# The non-retarded Lifshitz and atom–surface energies from the RPA

Correlated charge fluctuations can make two neutral bodies attract each other across a vacuum gap. Starting from the correlation energy in the random-phase approximation (RPA), we derive this attraction for two half-spaces and for an atom in front of one half-space. At each **Predict**, work out an answer before reading on.

## Premises and conventions

We use SI units and imaginary frequencies $\omega=i\xi$ with $\xi\ge0$. A response function $\chi$ gives the charge density induced by an applied potential, $\delta\rho=\chi\phi_{\rm ext}$. Kernels multiply as operators, and $\mathrm{Tr}$ is the trace over positions $\mathbf R=(x,y,z)$. The results hold under five premises.

1. The temperature is zero, the nuclei are fixed, and charges interact through the instantaneous kernel $v=1/(4\pi\varepsilon_0|\mathbf R-\mathbf R'|)$. This is the meaning of *non-retarded*.
2. The two bodies are neutral, and neither produces a static field at the other. Their orbitals do not overlap and do not change with the separation. The independent-particle kinetic energy, the electrostatic energy and the exchange energy are then independent of the separation, so the interaction energy is the change in the correlation energy.
3. The electrons respond as independent particles, with the Kohn–Sham response $\chi^0$, to the total potential, applied plus induced. This is the RPA.
4. A half-space has a sharp surface and a local, isotropic dielectric function $\varepsilon(i\xi)=1+\sum_k\Omega_k^2/(\nu_k^2+\xi^2)$. The sum is finite, with strengths $\Omega_k^2>0$ and resonance frequencies $\nu_k\ge0$.
5. An atom responds as an isotropic point dipole, $\mathbf p=4\pi\varepsilon_0\,\alpha(i\xi)\,\mathbf E$. Here $\alpha$ is the RPA polarizability of the isolated atom, expressed as a volume. It is positive and decreases from a finite $\alpha(0)$, falling as $\xi^{-2}$ at large $\xi$.

## Step 1: the RPA correlation energy

Scale the electron–electron interaction to $\lambda v$ while holding the ground-state density fixed, and let $\chi^\lambda$ be the response of the scaled system. For a ground state that is nondegenerate and varies continuously with $\lambda$, the adiabatic-connection fluctuation–dissipation theorem gives

$$E_c=-\frac{\hbar}{2\pi}\int_0^\infty d\xi\int_0^1 d\lambda\;\mathrm{Tr}\big[(\chi^\lambda-\chi^0)v\big].\tag{1}$$

Premise 3 says that $\delta\rho=\chi^0(\phi_{\rm ext}+\lambda v\,\delta\rho)$. Solving for $\delta\rho$ gives $\chi^\lambda=(1-\lambda\chi^0v)^{-1}\chi^0$.

> **Predict.** What does one eigenvalue $\mu$ of $\chi^0v$ contribute after the integration over $\lambda$?

On the imaginary axis $\chi^0$ is negative semidefinite and $v$ is positive, so $\mu$ is real and $\mu\le0$. The matching eigenvalue of $\chi^\lambda v$ is $\mu/(1-\lambda\mu)$, which has no pole for $0\le\lambda\le1$. Therefore

$$-\int_0^1d\lambda\left[\frac{\mu}{1-\lambda\mu}-\mu\right]=\ln(1-\mu)+\mu .$$

Summing over the eigenvalues gives

$$E_c=\frac{\hbar}{2\pi}\int_0^\infty d\xi\;\mathrm{Tr}\big[\ln(1-\chi^0v)+\chi^0v\big].\tag{2}$$

## Step 2: separating the two bodies

By premise 2 no electron–hole pair has its electron in one body and its hole in the other. Hence $\chi^0$ is block diagonal, with blocks $\chi^0_1$ and $\chi^0_2$. Write $v_{jk}$ for the Coulomb kernel with its first argument in body $j$ and its second in body $k$. The separation enters through $v_{12}$ and $v_{21}$.

> **Predict.** Does the linear term $\mathrm{Tr}\,\chi^0v$ in (2) contribute to the interaction?

It does not. The trace picks out the diagonal blocks, $\mathrm{Tr}\,\chi^0_1v_{11}+\mathrm{Tr}\,\chi^0_2v_{22}$, and neither depends on the separation.

For the logarithm, introduce the RPA response of each isolated body, $\chi_j=(1-\chi^0_jv_{jj})^{-1}\chi^0_j$. Multiplying out the blocks confirms that

$$1-\chi^0v=\begin{pmatrix}1-\chi^0_1v_{11}&0\\0&1-\chi^0_2v_{22}\end{pmatrix}\begin{pmatrix}1&-\chi_1v_{12}\\-\chi_2v_{21}&1\end{pmatrix}.$$

Since $\mathrm{Tr}\ln=\ln\det$, the two factors contribute additively. The first factor and the linear term together make up the correlation energies of the isolated bodies, which we subtract. By the Schur complement formula, the second factor has the determinant $\det(1-\chi_1v_{12}\chi_2v_{21})$. The interaction energy is thus

$$E=\frac{\hbar}{2\pi}\int_0^\infty d\xi\;\mathrm{Tr}\ln\big(1-\chi_1v_{12}\chi_2v_{21}\big).\tag{3}$$

Read the product from right to left. A charge in body 1 produces a potential in body 2, which polarizes and sends a potential back, which induces a new charge in body 1. We need the eigenvalues of this round trip.

## Step 3: the response of a half-space

Let body 1 fill $z<0$. Translation invariance along the surface lets us treat each in-plane wave vector $\mathbf q$ separately, and we suppress the factor $e^{i(q_xx+q_yy)}$. A charge sheet of amplitude $\sigma$ at height $z'$ has the potential

$$\phi(z)=\frac{\sigma}{2\varepsilon_0q}\,e^{-q|z-z'|},\tag{4}$$

because this function solves Laplace's equation off the sheet, decays away from it, and has the jump $-\sigma/\varepsilon_0$ in slope that Gauss's law requires. Any source outside the body is a sum of such sheets, so it applies a potential of the form $\phi_0e^{qz}$ to the body.

Premise 4 specifies the response to the total potential $\phi$. The polarization is $\mathbf P=-\varepsilon_0(\varepsilon-1)\nabla\phi$ inside the body and zero outside, and $\chi^0_1\phi=-\nabla\cdot\mathbf P$. The RPA condition $\phi=\phi_{\rm ext}+v\,\delta\rho$ is then Poisson's equation for a dielectric.

> **Predict.** Where does the induced charge sit, and does the ratio of induced to applied potential at the surface depend on $q$?

Inside the body $\varepsilon$ is uniform, so $\phi$ obeys Laplace's equation and no volume charge is induced. The induced charge is a sheet at $z=0$. Between the surface and the source, and inside the body, the potential therefore has the forms

$$\phi=\phi_0\big(e^{qz}-r\,e^{-qz}\big)\quad(z>0),\qquad \phi=\phi_0\,t\,e^{qz}\quad(z<0).$$

Continuity of $\phi$ gives $1-r=t$. Continuity of $\varepsilon\,\partial_z\phi$ gives $q(1+r)=\varepsilon qt$. The wave number cancels, leaving $t=2/(\varepsilon+1)$ and

$$r(i\xi)=\frac{\varepsilon(i\xi)-1}{\varepsilon(i\xi)+1}.\tag{5}$$

By premise 4, $0<r<1$ for $\xi>0$, and $r$ falls as $\xi^{-2}$ at large $\xi$. Comparing the induced potential $-r\phi_0e^{-q|z|}$ with (4) identifies the induced sheet:

$$\sigma=-2\varepsilon_0q\,r\,\phi_0 .\tag{6}$$

## Step 4: two half-spaces

Let body 2 fill $z>D$, with vacuum in the gap. By mirror symmetry it obeys (6) with its own coefficient $r_2$, where $\phi_0$ is now the applied potential at $z=D$.

> **Predict.** Use (4) and (6) to follow a sheet $\sigma$ on surface 1 around one round trip. By what factor is it multiplied?

The sheet applies the potential $\sigma e^{-qD}/(2\varepsilon_0q)$ at surface 2 and induces there the sheet $-r_2e^{-qD}\sigma$. The return trip supplies a factor $-r_1e^{-qD}$. The two signs cancel, and the multiplier is $r_1r_2e^{-2qD}$.

Whatever charge the trip starts from, it ends as a sheet on surface 1. At each $\mathbf q$ the round-trip operator therefore has rank one, and this multiplier is its single nonzero eigenvalue.

For a surface area $A$ with periodic boundaries, the sum over $\mathbf q$ becomes $A\int d^2q/(2\pi)^2=(A/2\pi)\int q\,dq$ as $A\to\infty$. Equation (3) turns into

$$\frac EA=\frac{\hbar}{4\pi^2}\int_0^\infty d\xi\int_0^\infty q\,dq\,\ln\big(1-r_1r_2e^{-2qD}\big).\tag{7}$$

> **Predict.** Find the power of $D$ without doing either integral.

Neither $r_1$ nor $r_2$ contains $q$, so the substitution $s=qD$ extracts a factor $D^{-2}$.

To find the coefficient, put $X=r_1r_2$ and expand $\ln(1-Xe^{-2qD})=-\sum_{m\ge1}X^me^{-2mqD}/m$. The terms have one sign, so we may integrate them one by one. With $\int_0^\infty q\,e^{-2mqD}dq=1/(2mD)^2$,

$$\int_0^\infty q\,dq\,\ln\big(1-Xe^{-2qD}\big)=-\frac1{4D^2}\sum_{m=1}^\infty\frac{X^m}{m^3}=-\frac{\mathrm{Li}_3(X)}{4D^2}.$$

The series defines the trilogarithm $\mathrm{Li}_3$, and its $m$th term describes $m$ round trips. The prefactor of the frequency integral is now $-\hbar/(16\pi^2D^2)$. Defining the Hamaker constant $A_H$ by the first equation below, we obtain the **non-retarded Lifshitz result**

$$\boxed{\;\frac EA=-\frac{A_H}{12\pi D^2},\qquad A_H=\frac{3\hbar}{4\pi}\int_0^\infty d\xi\;\mathrm{Li}_3\big(r_1(i\xi)\,r_2(i\xi)\big)\;}\tag{8}$$

The integral converges, because $\mathrm{Li}_3(X)\le\zeta(3)X$ for $0\le X\le1$ and $X$ falls as $\xi^{-4}$. Its integrand is positive, so $A_H>0$. The force per area,

$$f=-\frac{\partial}{\partial D}\frac EA=-\frac{A_H}{6\pi D^3},\tag{9}$$

is negative, which means attraction.

## Step 5: an atom in front of a half-space

Replace body 2 by an atom at height $z$, and write $r$ for $r_1$. Equation (3) still applies. Cyclic invariance of the trace lets us start the round trip at the atom: a dipole polarizes the half-space, whose field induces a new dipole.

> **Predict.** How many nonzero eigenvalues does this round trip have, and are they equal?

A dipole has three components, so there are three. To find them we need $W=v_{21}\chi_1v_{12}$, the potential induced at $\mathbf R$ by a unit charge at $\mathbf R'$, both outside the body. By (4) and (6), its component at wave vector $\mathbf q$ is $-r\,e^{-q(z+z')}/(2\varepsilon_0q)$. Since $r$ is independent of $q$, this is the potential of a charge $-r$ at the mirror point:

$$W(\mathbf R,\mathbf R')=-\frac{r}{4\pi\varepsilon_0\sqrt{(x-x')^2+(y-y')^2+(z+z')^2}}.$$

A dipole $\mathbf p$ at $\mathbf R'$ induces the potential $\mathbf p\cdot\nabla'W$, and hence the field $E_i=\sum_jG_{ij}p_j$ with $G_{ij}=-\partial_i\partial'_jW$. Differentiate, then put both points at the atom. The off-diagonal elements vanish, and

$$G=\frac{r}{4\pi\varepsilon_0(2z)^3}\,\mathrm{diag}(1,1,2).$$

The round trip multiplies $\mathbf p$ by $4\pi\varepsilon_0\alpha G$. With $u=\alpha r/(8z^3)$, its eigenvalues are $u$ for each of the two parallel directions and $2u$ for the normal direction. Equation (3) becomes

$$E=\frac{\hbar}{2\pi}\int_0^\infty d\xi\,\big[2\ln(1-u)+\ln(1-2u)\big].\tag{10}$$

We require $\alpha(0)<4z^3$, which ensures $2u<1$ at every frequency.

> **Predict.** What is the leading term at large $z$?

To first order in $u$ the bracket is $-4u=-\alpha r/(2z^3)$. This gives the **atom–surface limit**

$$\boxed{\;E\to-\frac{C_3}{z^3},\qquad C_3=\frac{\hbar}{4\pi}\int_0^\infty d\xi\;\alpha(i\xi)\,r(i\xi)\;}\tag{11}$$

The remainder can be bounded. For $0\le w<1$ we have $w\le-\ln(1-w)\le w/(1-w)$, so the magnitude of the bracket lies between $4u$ and $4u/(1-2u)$. Using $u\le\alpha(0)/(8z^3)$, we find that the energy (10) obeys

$$1\le\frac{E}{-C_3/z^3}\le\frac1{1-\alpha(0)/(4z^3)}.\tag{12}$$

The ratio tends to 1 as $z\to\infty$. Each further round trip to the atom costs another factor $z^{-3}$, whereas every term of the series in (8) carries the same $D^{-2}$.

## Step 6: connecting the two results

Let half-space 2 be a dilute gas of these atoms with number density $n$.

> **Predict.** To first order in $n$, how is $A_H$ related to $C_3$?

To this order $\varepsilon_2=1+4\pi n\alpha$, so $r_2=2\pi n\alpha$ and $\mathrm{Li}_3(r_1r_2)=2\pi n\alpha r_1$. Equation (8) gives

$$A_H=\frac{3\hbar n}{2}\int_0^\infty\alpha\,r_1\,d\xi=6\pi nC_3,\qquad \frac EA=-\frac{nC_3}{2D^2}.$$

Adding up (11) over the atoms gives $-\int_D^\infty nC_3z^{-3}dz=-nC_3/(2D^2)$ as well. The prefactors of the two results agree.

## Step 7: one oscillator per body

Now keep a single term in premise 4 for each body, $\varepsilon_j=1+\Omega_j^2/(\nu_j^2+\xi^2)$. Substitution in (5) gives

$$r_j=\frac{g_j\,\omega_j^2}{\omega_j^2+\xi^2},\qquad \omega_j^2=\nu_j^2+\tfrac12\Omega_j^2,\qquad g_j=\frac{\Omega_j^2}{2\omega_j^2}.\tag{13}$$

Continued to real frequency, $r_j$ has a pole at $\omega_j$, where $\varepsilon_j=-1$. A surface charge can oscillate there without an applied potential, so $\omega_j$ is the surface-mode frequency. Partial fractions give, for positive $a$ and $b$,

$$\int_0^\infty\frac{a^2b^2\,d\xi}{(a^2+\xi^2)(b^2+\xi^2)}=\frac\pi2\,\frac{ab}{a+b}.$$

With $g=g_1g_2$, the term of one round trip in (8) is therefore

$$A_H^{(1)}=\frac{3\hbar}{8}\,g\,\frac{\omega_1\omega_2}{\omega_1+\omega_2}.\tag{14}$$

The ratio $\mathrm{Li}_3(X)/X=\sum_mX^{m-1}/m^3$ increases from 1 as $X$ grows, and $X\le g$. Hence

$$A_H^{(1)}\le A_H\le A_H^{(1)}\,\frac{\mathrm{Li}_3(g)}{g}.\tag{15}$$

For an atom with $\alpha(i\xi)=\alpha(0)\,\omega_a^2/(\omega_a^2+\xi^2)$ in front of body 1, the same integral gives

$$C_3=\frac{\hbar}{8}\,\alpha(0)\,g_1\,\frac{\omega_a\omega_1}{\omega_a+\omega_1}.\tag{16}$$

> **Predict.** The Coulomb field couples the two surface modes across the gap. Can (7) be written in terms of their zero-point energies?

It can. Insert (13) into the argument of the logarithm and factor the numerator, which is quadratic in $\xi^2$:

$$1-r_1r_2e^{-2qD}=\frac{(\xi^2+\omega_+^2)(\xi^2+\omega_-^2)}{(\xi^2+\omega_1^2)(\xi^2+\omega_2^2)},$$

$$\omega_\pm^2=\frac{\omega_1^2+\omega_2^2}{2}\pm\sqrt{\frac{(\omega_1^2-\omega_2^2)^2}{4}+g\,\omega_1^2\omega_2^2\,e^{-2qD}}.$$

At the real frequencies $\omega_\pm$ the round-trip multiplier equals 1, so these are the coupled modes. Next use

$$\int_0^\infty\ln\frac{\xi^2+a^2}{\xi^2+b^2}\,d\xi=\pi(a-b),$$

which holds because both sides vanish at $a=b$ and both have the derivative $\pi$ with respect to $a$. Each wave vector then contributes $\tfrac12\hbar(\omega_++\omega_--\omega_1-\omega_2)$ to (3), the shift in the zero-point energy of the two modes. Summing over $\mathbf q$ with $s=qD$ and comparing with (8) gives a second expression for the Hamaker constant:

$$A_H=-3\hbar\int_0^\infty s\,(\omega_++\omega_--\omega_1-\omega_2)\,ds.\tag{17}$$

## Step 8: silicon facing gold

We represent silicon, body 1, by one oscillator. Its static dielectric constant is the compiled value $\varepsilon_s$ = 11.7 (Ioffe Institute, listed for 300 K), which we adopt for the zero-temperature model. Its resonance energy is an assumed parameter, $\hbar\nu_1$ = 4 eV. Matching $\varepsilon_1(0)=\varepsilon_s$ fixes $\Omega_1^2=(\varepsilon_s-1)\nu_1^2$, so (13) gives

$$g_1=\frac{\varepsilon_s-1}{\varepsilon_s+1},\qquad \omega_1=\nu_1\sqrt{\frac{\varepsilon_s+1}{2}}.$$

We represent gold, body 2, by an undamped free-electron metal with $\nu_2=0$ and an assumed plasma energy $\hbar\Omega_2$ = 9 eV. Then $g_2=1$ and $\omega_2=\Omega_2/\sqrt2$. The energies below rest on the assumed parameters and are results of this model.

| Quantity | Value |
|---|---|
| Static reflection product $g=g_1$ | 0.843 |
| Surface-mode energy $\hbar\omega_1$ | 10.1 eV |
| Surface-mode energy $\hbar\omega_2$ | 6.36 eV |
| One round trip, $A_H^{(1)}$, from (14) | 1.23 eV |
| Factor $\mathrm{Li}_3(g)/g$ | 1.15 |

> **Predict.** Use the table to bracket $A_H$ before the frequency integral is done.

By (15), $A_H$ lies between 1.23 eV and 1.42 eV. Numerical integration of (8) gives $A_H$ = 1.34 eV, or 2.14 × 10⁻¹⁹ J, and the mode sum (17) gives the same 1.34 eV. One round trip supplies 92.2 % of the total.

The static dielectric constant $\varepsilon_s$ of body 1 is varied in the plot, with $\hbar\nu_1$ = 4 eV and $\hbar\Omega_2$ = 9 eV held fixed and the value for silicon marked. The Hamaker constant rises with $\varepsilon_s$ and stays between the two bounds (15). The bounds merge as $\varepsilon_s\to1$, where the reflection is weak and one round trip suffices, and they separate as $g$ approaches 1 and further round trips gain weight.

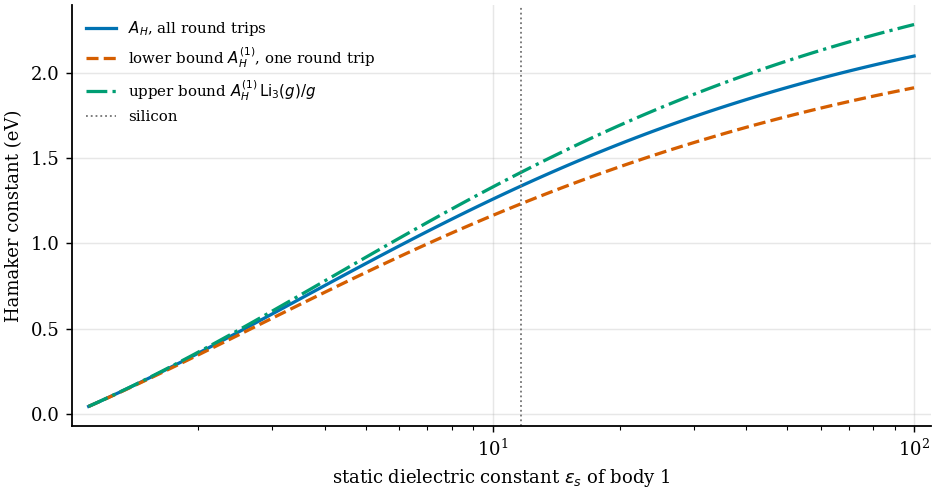

Across a vacuum gap of $D$ = 3 nm, equations (8) and (9) give an interaction energy $E/A$ = −6.31 × 10⁻⁴ J/m² and an attractive force per area of magnitude 4.21 × 10⁵ Pa.

Finally, replace the metal by a model atom with the assumed parameters $\alpha(0)$ = 5 Å³ and $\hbar\omega_a$ = 10 eV. In front of the same model silicon surface, (16) gives $C_3$ = 2.64 eV Å³. At $z$ = 1 nm the energy (11) is −2.64 meV, and by (12) all further round trips increase its magnitude by at most 0.13 %.